# Absorption in a waveguide core: why the confinement factor carries the group index

Let a core material attenuate a plane wave with intensity coefficient $\alpha_b$. A guided mode that has a fraction $f$ of its electric energy in that core is attenuated with some coefficient $\alpha_m=\Gamma\alpha_b$. The task is to find $\Gamma$.

**Predict first.** Is $\Gamma$ equal to $f$, and can it exceed one? Write down your answer before reading on.

## Premises and conventions

1. The guide is uniform along $z$. Its materials are isotropic and nonmagnetic.
2. Without the absorber, core and cladding both have real relative permittivities $\varepsilon(x,y)$ that do not depend on frequency. The core is homogeneous, with $\varepsilon=n_{\rm core}^2$.
3. The fields are $\mathbf E=\mathbf e(x,y)e^{i(\beta z-\omega t)}$ and $\mathbf H=\mathbf h(x,y)e^{i(\beta z-\omega t)}$. The mode is guided, so its fields decay away from the core. It is also isolated, so its fields change continuously when $\omega$ or $\varepsilon$ changes slightly.
4. At the operating frequency the absorber changes the core index from $n_{\rm core}$ to $n_{\rm core}+i\kappa$. We work to first order in $\kappa$.

With this sign convention a positive $\kappa$ means loss. Intensity in the bulk falls as $e^{-\alpha_b z}$ with $\alpha_b=2\omega\kappa/c$. Modal power falls as $e^{-\alpha_m z}$ with $\alpha_m=2\,\mathrm{Im}\,\beta$.

The modal power and the time-averaged energy per unit length of the lossless guide are

$$P=\tfrac12\mathrm{Re}\!\int \hat{\mathbf z}\cdot(\mathbf e\times\mathbf h^*)\,dA,\qquad
W=\tfrac14\int\left(\varepsilon_0\varepsilon|\mathbf e|^2+\mu_0|\mathbf h|^2\right)dA .$$

## Step 1: one identity for two modes

Maxwell's curl equations read

$$\nabla\times\mathbf E=i\omega\mu_0\mathbf H,\qquad \nabla\times\mathbf H=-i\omega\varepsilon_0\varepsilon\mathbf E .$$

Take a lossless mode 1 with $(\omega_1,\varepsilon_1,\beta_1)$ and a neighbouring mode 2 with $(\omega_2,\varepsilon_2,\beta_2)$, where $\varepsilon_2$ may be complex. In what follows $\mathbf E$ and $\mathbf H$ stand without their time factors. The product rule for the divergence of a cross product gives

$$\nabla\cdot(\mathbf E_2\times\mathbf H_1^*+\mathbf E_1^*\times\mathbf H_2)
=\mathbf H_1^*\cdot\nabla\times\mathbf E_2-\mathbf E_2\cdot\nabla\times\mathbf H_1^*+\mathbf H_2\cdot\nabla\times\mathbf E_1^*-\mathbf E_1^*\cdot\nabla\times\mathbf H_2 .$$

Inserting the curl equations, with $\varepsilon_1$ real, turns the right side into

$$i(\omega_2-\omega_1)\mu_0\,\mathbf H_1^*\cdot\mathbf H_2+i\varepsilon_0(\omega_2\varepsilon_2-\omega_1\varepsilon_1)\,\mathbf E_1^*\cdot\mathbf E_2 .$$

Now integrate over the cross-section. The transverse part of the divergence becomes a flux through a distant boundary, where the fields vanish. Material interfaces contribute nothing, because tangential $\mathbf E$ and $\mathbf H$ are continuous there. The $z$ derivative supplies a factor $i(\beta_2-\beta_1)$. After cancelling $i$ and the common exponential,

$$(\beta_2-\beta_1)\int\hat{\mathbf z}\cdot(\mathbf e_2\times\mathbf h_1^*+\mathbf e_1^*\times\mathbf h_2)\,dA
=\int\left[(\omega_2-\omega_1)\mu_0\mathbf h_1^*\cdot\mathbf h_2+\varepsilon_0(\omega_2\varepsilon_2-\omega_1\varepsilon_1)\mathbf e_1^*\cdot\mathbf e_2\right]dA .$$

When mode 2 approaches mode 1, the integral on the left tends to $4P$.

**Pause.** Two quantities can be varied here: the frequency and the permittivity. Which variation gives the group velocity, and which gives the loss?

## Step 2: vary the frequency

Keep $\varepsilon_2=\varepsilon_1=\varepsilon$, as premise 2 permits, and let $\omega_2\to\omega_1$. Then

$$4P\,\frac{d\beta}{d\omega}=\int\left(\mu_0|\mathbf h|^2+\varepsilon_0\varepsilon|\mathbf e|^2\right)dA=4W .$$

With $v_g=d\omega/d\beta=c/n_g$ this is

$$P=v_gW=\frac{c}{n_g}\,W .$$

For a given power, a larger group index means more stored energy per unit length.

## Step 3: share the energy between the two fields

**Predict.** What part of $W$ is electric?

For one lossless mode the same product rule gives

$$\nabla\cdot(\mathbf E\times\mathbf H^*)=i\omega\left(\mu_0|\mathbf H|^2-\varepsilon_0\varepsilon|\mathbf E|^2\right).$$

Since $\beta$ is real, $\mathbf E\times\mathbf H^*$ does not depend on $z$. The transverse flux vanishes as before, so the integral of the left side over the cross-section is zero. The electric and magnetic energies are therefore equal, and

$$W=\tfrac12\varepsilon_0\int\varepsilon|\mathbf e|^2\,dA .$$

## Step 4: vary the permittivity

Now keep $\omega_2=\omega_1=\omega$ and add a small $\delta\varepsilon$. To first order the identity of Step 1 becomes

$$\delta\beta=\frac{\omega\varepsilon_0}{4P}\int\delta\varepsilon\,|\mathbf e|^2\,dA .$$

In the core, $(n_{\rm core}+i\kappa)^2=n_{\rm core}^2+2in_{\rm core}\kappa-\kappa^2$. The first-order change is

$$\delta\varepsilon=2in_{\rm core}\kappa=\frac{i\,n_{\rm core}\,c\,\alpha_b}{\omega},$$

and $\delta\varepsilon=0$ in the cladding. Hence

$$\alpha_m=2\,\mathrm{Im}\,\delta\beta=\frac{\varepsilon_0 c\,n_{\rm core}\,\alpha_b}{2P}\int_{\rm core}|\mathbf e|^2\,dA .$$

**Your turn.** Replace $P$ by means of Steps 2 and 3 before looking at the next line.

## Step 5: assemble the result

Those steps give $P=(c\varepsilon_0/2n_g)\int\varepsilon|\mathbf e|^2dA$. Therefore

$$\frac{\alpha_m}{\alpha_b}=n_g\,n_{\rm core}\,\frac{\int_{\rm core}|\mathbf e|^2dA}{\int\varepsilon|\mathbf e|^2dA}.$$

Define the electric-energy fraction in the core,

$$f=\frac{\int_{\rm core}n_{\rm core}^2|\mathbf e|^2\,dA}{\int\varepsilon|\mathbf e|^2\,dA}.$$

The result is

$$\boxed{\;\alpha_m=\Gamma\alpha_b,\qquad \Gamma=\frac{n_g}{n_{\rm core}}\,f\;}$$

Here $n_g$ and $f$ belong to the lossless guide.

The formula can be read as a rate divided by a speed. A bulk wave in the core material loses energy at the rate $(c/n_{\rm core})\alpha_b$ per unit time. The mode has the fraction $f$ of its electric energy exposed to the absorber, which gives the rate $f(c/n_{\rm core})\alpha_b$. Division by $v_g=c/n_g$ converts this to a loss per unit length and returns $\Gamma\alpha_b$.

**Return to your first prediction.** The condition $\Gamma>1$ is equivalent to $f>n_{\rm core}/n_g$. Since $f<1$ for a mode with field in the cladding, $n_g>n_{\rm core}$ is necessary. It is not sufficient, because $f$ must also be large enough.

## Step 6: a slab in which everything can be calculated

Model a wide strip as a slab of thickness $d$, with fields uniform across its width. All area integrals become integrals over the thickness coordinate $x$, per unit width. The earlier steps remain valid, because the uniform lateral flux has no divergence.

Let the core index be $n_1=n_{\rm core}$ and the index on both sides $n_2<n_1$. Take the lowest even mode with $\mathbf e=\hat{\mathbf y}\,e(x)$, and set $k=\omega/c$ and $n_{\rm eff}=\beta/k$. Maxwell's equations reduce to

$$e''+(k^2\varepsilon-\beta^2)e=0,$$

with $e$ and $e'$ continuous. With $s=2x/d$ the solution is

$$e=\cos(us)\ \ (|s|<1),\qquad e=\cos u\;e^{-w(|s|-1)}\ \ (|s|>1),$$

$$u=\tfrac{kd}{2}\sqrt{n_1^2-n_{\rm eff}^2},\qquad w=\tfrac{kd}{2}\sqrt{n_{\rm eff}^2-n_2^2}.$$

Continuity of $e'$ requires $w=u\tan u$. Adding the squares of $u$ and $w$ gives $u^2+w^2=V^2$ with $V=\tfrac{kd}{2}\sqrt{n_1^2-n_2^2}$. Together these conditions become

$$u=V\cos u,\qquad 0<u<\pi/2 .$$

On this interval the left side rises and the right side falls, so there is one root.

The integrals of $e^2$ over $s$ are, for the core and for both cladding regions together,

$$C=1+\frac{\sin 2u}{2u},\qquad D=\frac{\cos^2u}{w}.$$

**Predict.** Can $n_g$ be obtained from $C$ and $D$ without differentiating the root?

It can, because $v_g=P/W$. The first curl equation gives $h_x=-\beta e/(\omega\mu_0)$, so the power per unit width is $P=\beta\int e^2dx/(2\omega\mu_0)$. Dividing by $W=\tfrac12\varepsilon_0\int\varepsilon e^2dx$ and using $\varepsilon_0\mu_0=1/c^2$ yields

$$n_g=\frac{1}{n_{\rm eff}}\,\frac{n_1^2C+n_2^2D}{C+D}.$$

The energy fraction is $f=n_1^2C/(n_1^2C+n_2^2D)$. Inserting both into the boxed result gives

$$\Gamma=\frac{n_1}{n_{\rm eff}}\,\frac{C}{C+D}.$$

Because $n_{\rm eff}>n_2$ and $C/(C+D)<1$, this mode obeys $\Gamma<n_1/n_2$. Any excess of $\Gamma$ over one is thus limited by the index contrast. A large contrast makes room for an excess, but the field must also be well confined.

## Numerical illustration: a nitride strip with N–H absorption

Consider a model of a wide, suspended nitride strip, 800 nm thick, at a vacuum wavelength of 1520 nm. Its assumed core index is 2.0, and the assumed index above and below it is 1.0. The N–H overtone is represented by an assumed bulk absorption coefficient of 0.5 cm⁻¹ at this wavelength. The background indices are frequency-independent, as in premise 2.

**Predict.** Will the modal loss be smaller or larger than the bulk loss?

First, $k=2\pi/\lambda$ gives $V=$ 2.864. The root of $u=V\cos u$ is $u=$ 1.155, and then $w=$ 2.620. The remaining quantities follow from the formulas of Step 6:

| Quantity | Value |
|---|---:|
| Effective index $n_{\rm eff}$ | 1.874 |
| Group index $n_g$ | 2.063 |
| Electric-energy fraction $f$ | 0.9884 |
| Threshold $n_{\rm core}/n_g$ | 0.9697 |
| Confinement factor $\Gamma$ | 1.019 |

The fraction $f$ lies above the threshold, so $\Gamma$ exceeds one. The modal absorption coefficient is

$$\alpha_m=\Gamma\alpha_b,$$

which equals 0.5096 cm⁻¹, or 2.21 dB/cm after multiplication by $10/\ln 10$. Over a length of 2 cm, absorption leaves the fraction $e^{-\alpha_mL}=$ 0.361 of the input power.

The mode is therefore absorbed more strongly per unit length than a plane wave in the core material, although part of its energy lies outside the absorber. The enhancement $n_g/n_{\rm core}$ more than compensates for the missing fraction $1-f$.

Step 5 writes $\Gamma$ as the product of $n_g/n_{\rm core}$ and $f$; all three are plotted here against the slab thickness $d$ for the lowest even mode, with the wavelength fixed at 1520 nm and the indices at 2.0 and 1.0. In the thinnest slabs shown $f$ is too small and $\Gamma$ stays below one. With growing thickness $f$ approaches one, and $\Gamma$ rises slightly above one, where the strip of 800 nm lies.

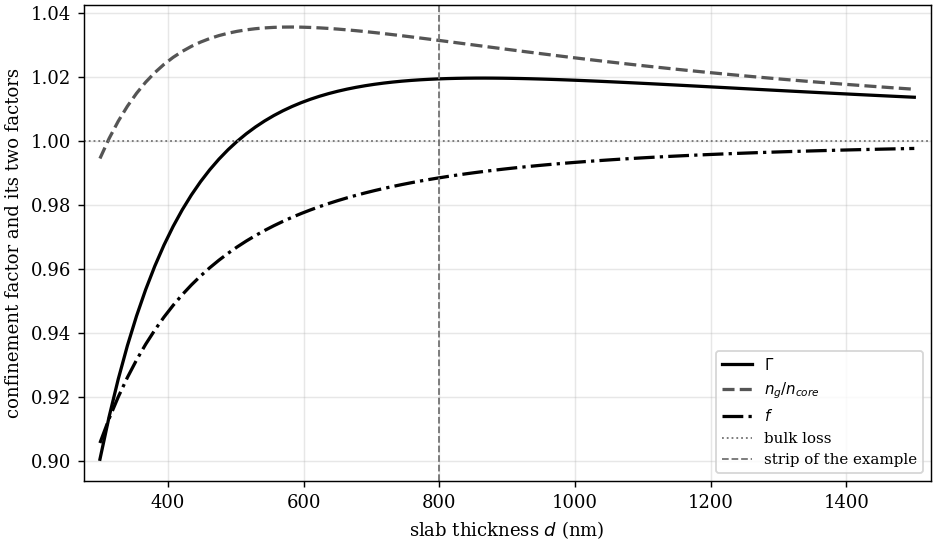

